\textbf{Question.} The threshold of an n-channel FinFET with rough etched sidewalls is extracted from a tangent to $Y=I/\sqrt{g_m}$. How does it respond to series resistance, rougher sidewalls, higher gate voltage and ageing?

\textbf{Lecturer.} Model the linear-regime drain current as
\begin{equation}
I=\frac{\beta V_D V}{D},\qquad D=1+\theta_1V+\theta_2V^2,
\end{equation}
with drain voltage $V_D>0$, overdrive $V=V_G-V_T$ (gate voltage minus threshold) and positive constants $\beta$, $\theta_1$, $\theta_2$. Let $\theta_2$ describe sidewall scattering, proportional to the squared roughness height. The transconductance is $g_m=\partial I/\partial V_G=\beta V_D(1-\theta_2V^2)/D^2$, so for $0<V<\theta_2^{-1/2}$
\begin{equation}
Y=\frac{\sqrt{\beta V_D}\,V}{\sqrt{1-\theta_2V^2}},\qquad
Y'=\frac{dY}{dV}=\frac{\sqrt{\beta V_D}}{(1-\theta_2V^2)^{3/2}}.
\end{equation}
The tangent at $V$ reaches zero at overdrive $V-Y/Y'=\theta_2V^3$. The extracted threshold is therefore too high:
\begin{equation}
V_T^*=V_T+\theta_2V^3.
\end{equation}
Assume $\beta=1$ mA/V$^2$, $\theta_1=0.5$ V$^{-1}$ and $\theta_2=0.4$ V$^{-2}$. At $V=0.5$ V this model's error is 50 mV. Each change below starts from here.

\textbf{Student.} Surely series resistance alters that. It lowers the current.

\textbf{Lecturer.} Adding a constant $R_s$ to $V_D/I$ replaces $\theta_1$ by $\theta_1+\beta R_s$, and $\theta_1$ cancels from $Y$. With 500 $\Omega$ the current falls by 15.6\%, while the error stays at 50 mV.

\textbf{Student.} Then roughness should cancel too. It sits in the same denominator.

\textbf{Lecturer.} It also sits in the numerator of $g_m$. Rougher walls bend $Y$ upward more strongly and push the intercept up. Multiplying the roughness height by 1.2 multiplies the error by 1.44, giving 72 mV.

\textbf{Student.} I would measure at higher gate voltage, further from threshold.

\textbf{Lecturer.} That increases the error cubically. At $V=0.6$ V it is 86.4 mV.

\textbf{Student.} But in an ageing test I subtract two thresholds, so the error drops out.

\textbf{Lecturer.} Not at fixed $V_G$. Let trapped charge raise $V_T$ by $\Delta$, with $0<\Delta<V$ and the other parameters unchanged. The overdrive falls, the error shrinks, and you underestimate the shift:
\begin{equation}
\Delta V_T^*=\Delta-\theta_2\left[V^3-(V-\Delta)^3\right].
\end{equation}
A true shift of 30 mV reads as 21.5 mV, which is 28.2\% too small.

\textbf{Student.} At least the sign is right.

\textbf{Lecturer.} Here it is. But as $\Delta\to0$,
\begin{equation}
\frac{\Delta V_T^*}{\Delta}\to1-3\theta_2V^2.
\end{equation}
This turns negative above $V=(3\theta_2)^{-1/2}=0.913$ V, while $g_m$ stays positive up to 1.58 V. Between those overdrives a small threshold rise reads as a fall.

The fraction of the shift that you measure, $\Delta V_T^*/\Delta$, falls from nearly one through zero as the overdrive grows, and with $\theta_2=0.4$ V$^{-2}$ the curve for $\Delta=30$ mV stays just above the limit $\Delta\to0$. Multiply the roughness height by 1.2, and that limit changes sign already at 0.761 V.

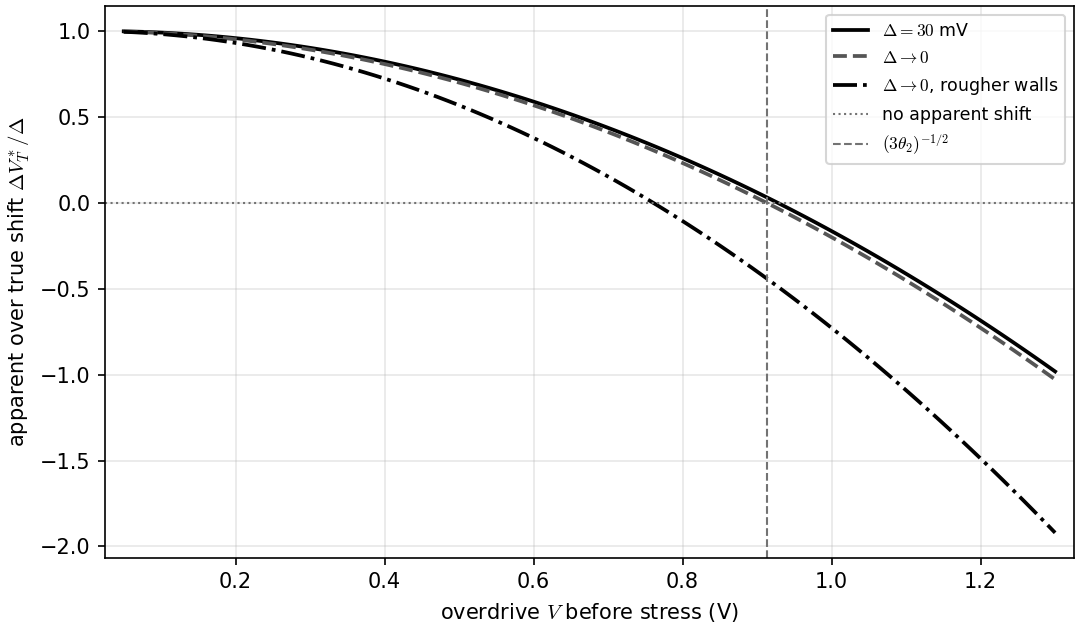

\textbf{Student.} And if stress adds scattering without moving $V_T$? Then I should see no shift.

\textbf{Lecturer.} If the added scattering is gate-independent, you see a negative one. Take $D$ proportional to the total scattering rate and, by Matthiessen's rule, add a gate-independent term $\kappa>0$. Dividing through by $1+\kappa$ restores the original form, with $\beta$, $\theta_1$ and $\theta_2$ each divided by $1+\kappa$. Hence
\begin{equation}
\Delta V_T^*=-\frac{\kappa}{1+\kappa}\,\theta_2V^3.
\end{equation}
An assumed $\kappa=0.25$ gives a false shift of $-10$ mV.

\textbf{Student.} Can I recover the true $\Delta$ in the trapping case?

\textbf{Lecturer.} Yes, provided $\theta_2$ is unchanged and $3\theta_2V^2<1$ throughout. Raise the gate voltage until the measurable difference $V_G-V_T^*=V-\theta_2V^3$ regains its unstressed value. In that range it increases monotonically with $V$, so the overdrive is restored, the two errors cancel, and the gate voltage has risen by $\Delta$.